## Question

I want a closed formula for the order of a σ bond in a half-filled sp-bonded solid such as silicon. It should come from tight binding, use a four-level spectrum, and take nothing but short hopping paths around the bond as input. How does the requirement that the intersite Green's function $G_{ij}$ has the same poles as the averaged on-site function $G_{00}$ lead to it, and what does it give for the diamond structure?

## Answer

**Strategy.** Four poles placed symmetrically about zero are fixed by two numbers. The fourth moment of $G_{00}$ and the fifth moment of $G_{ij}$ supply them. Summing the residues of $G_{ij}$ over the occupied poles then gives the bond order.

### 1. Premises and conventions

1. The basis is orthonormal, with one s and three p orbitals per atom. All on-site energies are equal and set to zero.
2. Hopping links nearest neighbours, and the atoms split into two sublattices such that every hop changes sublattice.
3. Hopping is of σ type and acts through one hybrid at each end of a bond:
$$H=-\beta h,\qquad h=\sum_{\langle ik\rangle}\big(|i_k\rangle\langle k_i|+|k_i\rangle\langle i_k|\big),\qquad |i_k\rangle=\frac{|s\rangle+\sqrt p\,|p_{ik}\rangle}{\sqrt{1+p}} .$$
Here $\beta>0$, $p>0$, and $|p_{ik}\rangle$ is the p orbital on atom $i$ pointing to atom $k$. Two hybrids on one atom, at an angle $\theta$, have the overlap
$$g(\theta)=\frac{1+p\cos\theta}{1+p}.$$
4. The band is half filled, with two electrons per occupied state. Since $H=-\beta h$, the occupied states have eigenvalues $x_n>0$ of $h$.

For the chosen bond write $|i\rangle=|i_j\rangle$ and $|j\rangle=|j_i\rangle$. The bond order is
$$\Theta=2\sum_{x_n>0}\langle i|n\rangle\langle n|j\rangle .$$
An isolated bond has $x=\pm1$ and a product $\langle i|n\rangle\langle n|j\rangle=\tfrac12$ in its occupied state, so $\Theta=1$.

### 2. The path quantities

Acting with $h$ on the two bond hybrids gives
$$h|i\rangle=|j\rangle+|\chi_i\rangle,\qquad h|j\rangle=|i\rangle+|\chi_j\rangle .$$
The vector $|\chi_i\rangle$ lies on the other neighbours of $i$, and $|\chi_j\rangle$ on the other neighbours of $j$. Both are orthogonal to $|i\rangle$ and $|j\rangle$. Define
$$F_{2i}=\langle\chi_i|\chi_i\rangle,\qquad F_{4i}=\langle\chi_i|h^2|\chi_i\rangle,\qquad R_4=\langle\chi_j|h|\chi_i\rangle,$$
and likewise $F_{2j}$, $F_{4j}$. $R_4$ collects the three-hop paths from $i$ to $j$ that close a four-membered ring with the bond.

Let $K$ be $h$ restricted to the space orthogonal to $|i\rangle$ and $|j\rangle$. The vectors $\chi_i$ and $\chi_j$ lie on opposite sublattices, so $\langle j|h|\chi_i\rangle=\langle\chi_j|\chi_i\rangle=0$ and
$$h|\chi_i\rangle=F_{2i}|i\rangle+K|\chi_i\rangle,\qquad \Delta_i\equiv\|K\chi_i\|^2=F_{4i}-F_{2i}^2\ge0 .$$

### 3. Moments without rings

First take an environment in which no path outside the bond joins its two ends: $\langle\chi_j|K^n|\chi_i\rangle=0$ for all $n$. In particular $R_4=0$. Two applications of $h$ give
$$h^2|i\rangle=(1+F_{2i})|i\rangle+|\chi_j\rangle+K|\chi_i\rangle ,$$
and the same with $i$ and $j$ exchanged.

**On-site moments.** Let $G_{00}=\tfrac12(G_{ii}+G_{jj})$, with $G(z)=(z-h)^{-1}$, and let $\bar F=\tfrac12(F_{2i}+F_{2j})$. The squared norms of $h|i\rangle$ and $h^2|i\rangle$ are $1+F_{2i}$ and $(1+F_{2i})^2+F_{2j}+\Delta_i$. Averaging over both ends,
$$\mu_2=1+\bar F,\qquad \mu_4=1+3\bar F+\tfrac12(F_{4i}+F_{4j}).$$

**Intersite moments.** Let $\nu_n=\langle j|h^n|i\rangle$. Then $\nu_1=1$, and projecting $h^2|i\rangle$ on $h|j\rangle=|i\rangle+|\chi_j\rangle$ gives
$$\nu_3=1+F_{2i}+F_{2j}.$$
For $\nu_5$ apply $h$ once more:
$$h^3|i\rangle=\nu_3|j\rangle+(1+F_{2i})|\chi_i\rangle+K|\chi_j\rangle+K^2|\chi_i\rangle .$$
Its product with $h^2|j\rangle=(1+F_{2j})|j\rangle+|\chi_i\rangle+K|\chi_j\rangle$ is
$$\nu_5=(1+F_{2j})\nu_3+F_{2i}(1+F_{2i})+\Delta_i+\Delta_j .$$
The cross terms between the $i$ side and the $j$ side vanish by the ring-free premise.

### 4. Shared poles

Reversing the sign of all orbitals on one sublattice turns $h$ into $-h$. The spectrum is therefore symmetric. The weights of $G_{00}$ at $x$ and $-x$ are equal, and those of $G_{ij}$ are opposite.

**Four-level premise:** $G_{00}$ and $G_{ij}$ are both represented on the same four poles $\pm x_1,\pm x_2$, the roots of
$$x^4-Ax^2+B=0,\qquad A=x_1^2+x_2^2,\quad B=x_1^2x_2^2 .$$
Every pole obeys $x^{n+4}=Ax^{n+2}-Bx^n$, so the moments of both functions obey this recurrence too:
$$\mu_4=A\mu_2-B,\qquad \nu_5=A\nu_3-B .$$
Subtracting, with $\nu_3-\mu_2=\bar F$ and
$$\nu_5-\mu_4=\bar F(1+2\bar F)+\tfrac12(\Delta_i+\Delta_j),$$
gives, for $\bar F>0$,
$$A=1+F_{2i}+F_{2j}+D_4,\qquad D_4=\frac{F_{4i}+F_{4j}-F_{2i}^2-F_{2j}^2}{F_{2i}+F_{2j}} .$$
Putting this into $B=A\mu_2-\mu_4$ gives
$$B=D_4+F_{2i}F_{2j}\equiv S^2,\qquad S=x_1x_2=\sqrt{D_4+F_{2i}F_{2j}} .$$
I take $S>0$. The poles are real and distinct, because
$$A^2-4B=(1-D_4)^2+2(F_{2i}+F_{2j})(1+D_4)+(F_{2i}-F_{2j})^2>0 .$$

### 5. Four-membered rings

The numerator of $G_{ij}$ follows from its first two moments:
$$G_{ij}(z)=\frac{z^2+\nu_3-A}{z^4-Az^2+B}.$$
Without rings it equals $z^2-D_4$. If $R_4\neq0$, the projection in section 3 gains one term:
$$\nu_3=1+F_{2i}+F_{2j}+R_4 .$$

**Ring premise:** the numerator $z^2-D_4$ and the product $x_1x_2=S$ keep their expressions from section 4, while $\nu_3$ takes the value just given. Hence $A=\nu_3+D_4$. For $R_4\ge0$ this raises $A$ at fixed $B$, so the poles stay real and distinct.

This closure has a definite cost. The actual $\mu_4$ gains $2R_4$ from the ring, while $A\mu_2-B$ gains $(1+\bar F)R_4$. The represented fourth moment is thus off by $(\bar F-1)R_4$. The moments $\mu_2$, $\nu_1$ and $\nu_3$ are reproduced.

### 6. Summing the occupied poles

Let $w_1,w_2$ be the residues of $G_{ij}$ at $x_1>x_2>0$. Because the weights are odd,
$$2(w_1x_1+w_2x_2)=1,\qquad 2(w_1x_1^3+w_2x_2^3)=\nu_3 .$$
Solving for the two weights and adding them,
$$\Theta=2(w_1+w_2)=\frac{x_1^2+x_2^2+x_1x_2-\nu_3}{x_1x_2(x_1+x_2)} .$$
Now $x_1^2+x_2^2-\nu_3=D_4$, $x_1x_2=S$ and $(x_1+x_2)^2=A+2S$, so
$$\Theta=\frac{1+D_4/S}{\sqrt{1+F_{2i}+F_{2j}+R_4+D_4+2S}} .$$

To reach the bond-order form, define
$$d_4=\frac{D_4}{S},\qquad f_{2i}=\frac{F_{2i}}{\sqrt S},\qquad f_{2j}=\frac{F_{2j}}{\sqrt S} .$$
Dividing $S^2=D_4+F_{2i}F_{2j}$ by $S$ gives $S=d_4+f_{2i}f_{2j}$. Therefore
$$1+D_4+2S=1+S(2+d_4)=(1+d_4)^2+f_{2i}f_{2j}(2+d_4),$$
and the result is
$$\boxed{\;\Theta=\left[1+\frac{F_{2i}+F_{2j}+R_4+f_{2i}f_{2j}\,(2+d_4)}{(1+d_4)^2}\right]^{-1/2}\;}$$

For $R_4\ge0$ every term in the fraction is non-negative, so $0<\Theta\le1$.

**Check on a four-atom s chain.** With equal hops, the central bond has $F_{2i}=F_{2j}=F_{4i}=F_{4j}=1$ and $R_4=0$. Then $D_4=0$, $S=1$, and
$$\Theta=(1+2+2)^{-1/2}=1/\sqrt5 .$$
This is the exact bond order, since the chain has four levels and no ring.

### 7. Illustration: a model of diamond-structure silicon

Take the hybrid parameter $p=$ 1.5, an assumed value. The numbers below belong to this model. Each atom has four neighbours with $\cos\theta=-1/3$ between any two bonds, so
$$g=\frac{1-p/3}{1+p}.$$

**Two-hop paths.** Three neighbours other than $j$ contribute $g^2$ each: $F_2=3g^2$ at both ends.

**Four-hop paths.** Applying $h$ to $|\chi_i\rangle=g\sum_k|k_i\rangle$ produces two parts:

- On atom $i$ it gives $g\sum_k|i_k\rangle$. Its squared norm is $g^2(3+6g)$, from three diagonal terms and six overlaps.
- On nine outer atoms it gives one hybrid each, with amplitude $g^2$. The atoms are distinct because the diamond lattice has no four-membered rings. Their squared norm is $9g^4$.

Hence
$$F_4=3g^2(1+2g)+9g^4,\qquad D_4=\frac{F_4-F_2^2}{F_2}=1+2g,\qquad R_4=0 .$$
Six-membered rings would enter $\nu_5$ through $\langle\chi_j|K^3|\chi_i\rangle$. The ring-free premise of section 3 sets this term to zero.

| Quantity | Value |
|---|---|
| $g$ | 0.200 |
| $F_{2i}=F_{2j}$ | 0.120 |
| $F_{4i}=F_{4j}$ | 0.182 |
| $D_4$ | 1.40 |
| $S$ | 1.19 |
| $d_4$ | 1.18 |
| $f_{2i}f_{2j}$ | 0.0121 |
| $x_1,\ x_2$ | 1.38, 0.864 |

The boxed formula gives

$\Theta=$ **0.9719**.

The bond contributes $-2\beta\Theta$ to the energy, because the two off-diagonal terms of $H$ each contribute $-\beta\Theta$. In this model a σ bond of the diamond structure therefore keeps 97.2 percent of the energy $-2\beta$ of an isolated, saturated bond.

How strongly does this bond order depend on the assumed hybrid parameter? The plot shows $\Theta$ against $p$ for the diamond structure, with $\cos\theta=-1/3$ and $R_4=0$ held fixed; one vertical line marks the assumed $p=$ 1.5. The curve rises steeply at small $p$, reaches $\Theta=1$ at $p=3$, where $g=0$ and the bonds decouple, and falls only slowly beyond.

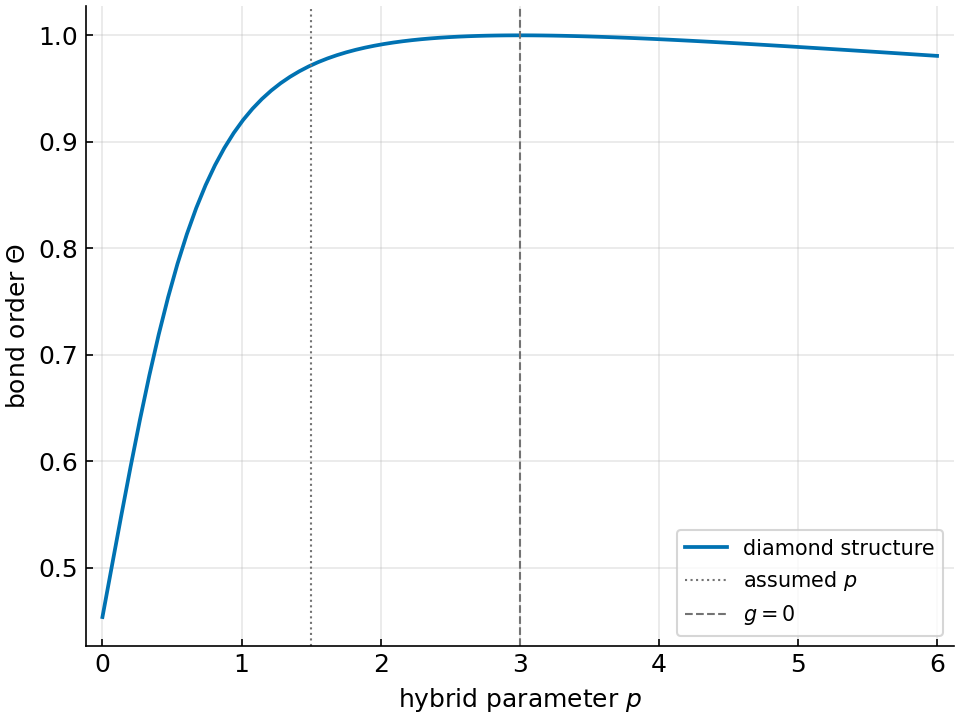

